Configurational-bias Monte Carlo in a lattice melt: limits and scaling. Solution key

Problem. Athermal chains of N = 30 monomers fill a fraction φ = 0.6 of a lattice, assumed simple cubic, with at most one monomer per site. A move removes ℓ monomers from a chain end and regrows them with k trials each. Derive the acceptance rule, the limits of the mean acceptance A in φ, ℓ and k, and the crossovers.

1. Acceptance rule

The chain and its end are picked with fixed probabilities. Let o and n be the old and new conformations and β the inverse thermal energy. The energy U of the regrown part is a sum over segments of a bonded term uᵇ and an external term uᵉ, the latter holding all other interactions with earlier segments and with the rest of the system.

At step j, draw k independent trials from p = exp(−βuᵇ)/C, with C the same for all conformations. Define

wⱼ = (1/k) Σ exp(−βuᵉ),  W = Π wⱼ,

where the sum runs over the trials and the product over the ℓ steps. Select a trial with probability exp(−βuᵉ)/(k wⱼ), and reject the move if wⱼ = 0. For W(o), retrace the old chain, using at each step the actual old segment and k − 1 fresh trials.

Let Sₙ and Sₒ be the spare trials along the two paths, drawn with probabilities P(Sₙ) and P(Sₒ). The selected trial can occupy any of k slots, so each step contributes k p exp(−βuᵉ)/(k wⱼ). The probability of proposing n together with both sets is

exp[−βU(n)] P(Sₙ) P(Sₒ)/[C^ℓ W(n)].  (1)

Super-detailed balance equates the forward and reverse fluxes for every fixed pair of sets. The forward flux is (1) times exp[−βU(o)] acc(o→n). The reverse move uses the same sets with their roles exchanged, so all factors cancel except acc(o→n)/W(n) = acc(n→o)/W(o). This is solved by

acc(o→n) = min[1, W(n)/W(o)].  (2)

Summing the fluxes over the sets gives ordinary detailed balance. The bonded energy was spent in drawing the trials and is absent from W.

2. Dimensionless groups and model

Here βuᵉ is 0 or ∞, so temperature drops out, and the lattice spacing enters no probability. The assumed bonded factor forbids the backward step and weights the other q = 5 directions equally. Keeping one bond as anchor gives C = q at every step and ℓ ≤ N − 2 = 28.

Assume further that every step, new or old, meets a fresh set of q sites, each independently free with probability f = 1 − φ, where 0 < φ < 1. All results below belong to this model. In it A depends on φ, q, k and ℓ, and N enters through the bound on ℓ.

The number s of free sites is binomial with parameters q and f. Given s, the number m of free trials is binomial with parameters k and s/q, and w = m/k. Write E for the average over new steps. The reduced weight x = w/f has E x = 1. Each trial has variance fφ, and two trials hit the same site with probability 1/q, giving covariance fφ/q. The variance of x is therefore

v = (φ/f)[1/q + (q − 1)/(qk)].  (3)

3. Mean acceptance

An old step is a new step conditioned on its first trial being free. Given m, that trial is free with probability m/k, so Bayes' theorem gives the old distribution Pₒ(m) = x P(m), with P(m) the new one.

Let X and X′ be independent copies of Π xⱼ = W/f^ℓ, both drawn with P. Averaging (2) gives

A = E[X′ min(1, X/X′)] = E min(X, X′),  (4)

where X′ = 0 contributes zero. For k = 1, X equals f^(−ℓ) with probability f^ℓ and vanishes otherwise, so A = f^ℓ.

4. Limits in the filling

Dilute limit. Put D = 1 − W. Then min(W, W′) = 1 − D − D′ + min(D, D′), and E W = f^ℓ gives

A = 2 − f^(−ℓ) + f^(−ℓ) E min(D, D′).

The last term needs a blocked trial in both copies and is O(φ²). Hence A = 1 − ℓφ + O(φ²) for every k: extra trials gain nothing at first order. For k → ∞, w = s/q, and D = 1/q with probability ℓqφ at leading order. Thus

A = 1 − ℓφ + [qℓ² − ℓ(ℓ + 1)/2]φ² + O(φ³).  (5)

The quadratic term matches the linear one at φ = 1/[qℓ − (ℓ + 1)/2].

Dense limit, k → ∞. With the integer M = Π sⱼ, (4) becomes

A = (qf)^(−ℓ) Σ [Prob(M ≥ a)]², summed over a = 1, 2, …

The term a = 1 is the square of the probability (1 − φ^q)^ℓ of meeting no dead end. The others are smaller by O(f²). Since 1 − φ^q = qf[1 − (q − 1)f/2 + O(f²)],

A = (qf)^ℓ [1 − ℓ(q − 1)f + O(f²)].  (6)

The gain over k = 1 tends to q^ℓ. The correction reaches unity at f = 1/[ℓ(q − 1)].

5. Limits in the length

Short regrowth. From (4), A = 1 − ½E|X − X′|. The variance of X is (1 + v)^ℓ − 1, so the Cauchy–Schwarz inequality gives

A ≥ 1 − √[((1 + v)^ℓ − 1)/2].

For ℓv ≪ 1 the rejection is thus at most √(ℓv/2) at leading order.

Long regrowth. For positive weights, min(X, X′) = √(XX′) exp(−|Y|/2), with Y = ln(X/X′). Let Ẽ average over steps with the tilted distribution √x P(m)/E√x. Then

A = exp(−γℓ) Ẽ exp(−|Y|/2),  γ = −2 ln E√x.  (7)

Under Ẽ, Y is symmetric with variance 2ℓτ², where τ² is the tilted variance of ln x. Replacing Y by a Gaussian gives the estimate

A_G = exp(−γℓ) G(η),  G(η) = exp(η²) erfc(η),  η = τ√ℓ/2.  (8)

For small η, G = 1 − 2η/√π + …, and for large η, G = [1 − 1/(2η²) + …]/(η√π). The crossover η = 1 lies at ℓ = 4/τ².

For k ≥ 3, Y takes the incommensurate values ln 2 and ln 3. The local limit theorem for non-lattice sums then gives the asymptote of A itself as ℓ → ∞:

A ≈ 2 exp(−γℓ)/[τ√(πℓ)].

At finite ℓ, insert exp(−|Y|/2) = (1/π) ∫₀^∞ cos(tY) dt/(t² + 1/4) into (7):

A = (1/π) ∫₀^∞ |E x^(1/2 + it)|^(2ℓ) dt/(t² + 1/4),  (9)

with x = 0 contributing zero. The numerator is at most exp(−γℓ), so the part beyond t = t₀ lies between 0 and exp(−γℓ)/(πt₀).

6. Limits in the number of trials

At k = 1, γ = −ln f and τ = 0. By (3), sampling noise exceeds the noise of the neighbourhood for k < q − 1, and v saturates at φ/(qf) for k ≫ q − 1.

For large k, fix r = s/q > 0. Then w has mean r and variance r(1 − r)/k, and expanding the square root gives the mean √r − (1 − r)/(8k√r) + O(1/k²). Hence

γ = γ∞ + c/k + O(1/k²),  c = E[(1 − r)/√r]/(4 E√r),  (10)

where s = 0 is omitted from both sums. The correction multiplies exp(−γℓ) by exp(−cℓ/k). As ℓ → ∞ at fixed φ and q, the crossover of exp(−γℓ) in k therefore lies at k ≈ cℓ, where the remainder of (10) contributes O(1/ℓ) to γℓ.

7. Numbers for the melt

For ℓ = 28, the sums over s and m give:

k | v | γ | τ² | A_G
1 | 1.50 | 0.916 | 0 | 7.21 × 10⁻¹²
5 | 0.540 | 0.278 | 0.260 | 1.45 × 10⁻⁴
10 | 0.420 | 0.189 | 0.301 | 0.00164
20 | 0.360 | 0.155 | 0.282 | 0.00439
∞ | 0.300 | 0.133 | 0.207 | 0.00923

Filling. The crossovers of (5) and (6) lie at φ = 0.00797 and φ = 0.991. The melt lies between them, outside the range of both series.

Length, for k → ∞. Direct summation of (4) gives A = 0.699 for ℓ = 1 and 0.554 for ℓ = 2. The three length scales are 1/v = 3.33, 1/γ = 7.54 and 4/τ² = 19.3 monomers, and the longest regrowth exceeds all three. For that regrowth, (9) with t₀ = 20 brackets A between 0.00922 and 0.00961. A fraction 0.104 of the attempts meets no dead end.

The acceptance falls almost exponentially with ℓ for every k, and a few trials already remove most of the steep decay found at k = 1. The curves show the estimate (8), which is exact for k = 1, at φ = 0.6 and q = 5. The points for k → ∞ are the direct sums at ℓ = 1 and 2 and the lower bound from (9) at ℓ = 28; they lie close to the Gaussian estimate on both sides of the crossover at ℓ = 4/τ².

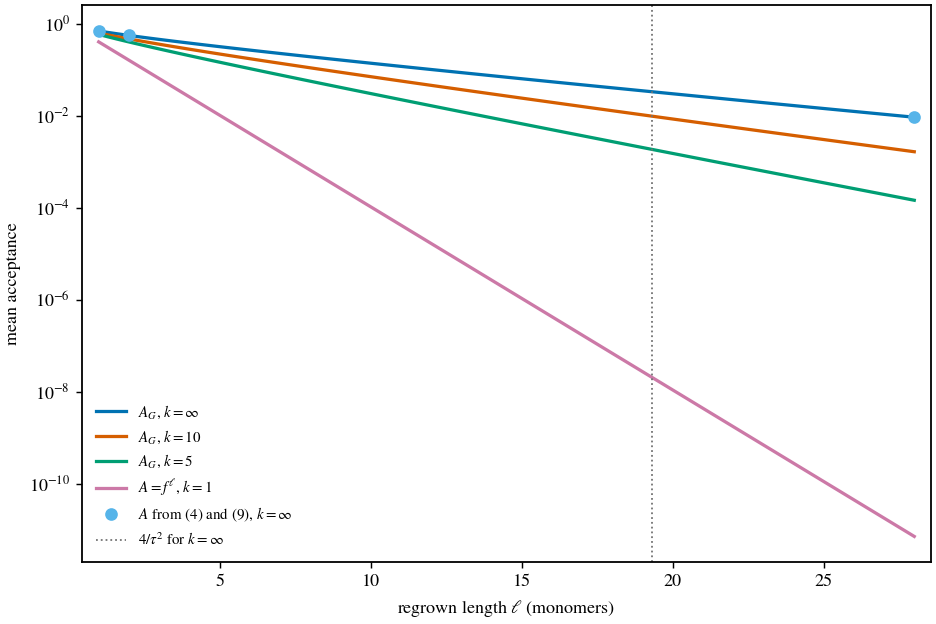

Trials. The coefficient in (10) is c = 0.392, so the large-ℓ estimate of the crossover of exp(−γℓ) is k ≈ 11. The two parts of the variance v are equal at k = q − 1 = 4.

Finally, inspect each of the q directions once and choose uniformly among the free ones. This generates n with probability 1/Π sⱼ = 1/[q^ℓ W(n)], so (2) holds with w = s/q. Enumeration thus attains the row k = ∞ with q look-ups per step. Five random trials need the same number of look-ups, and their A_G is smaller by a factor of 64.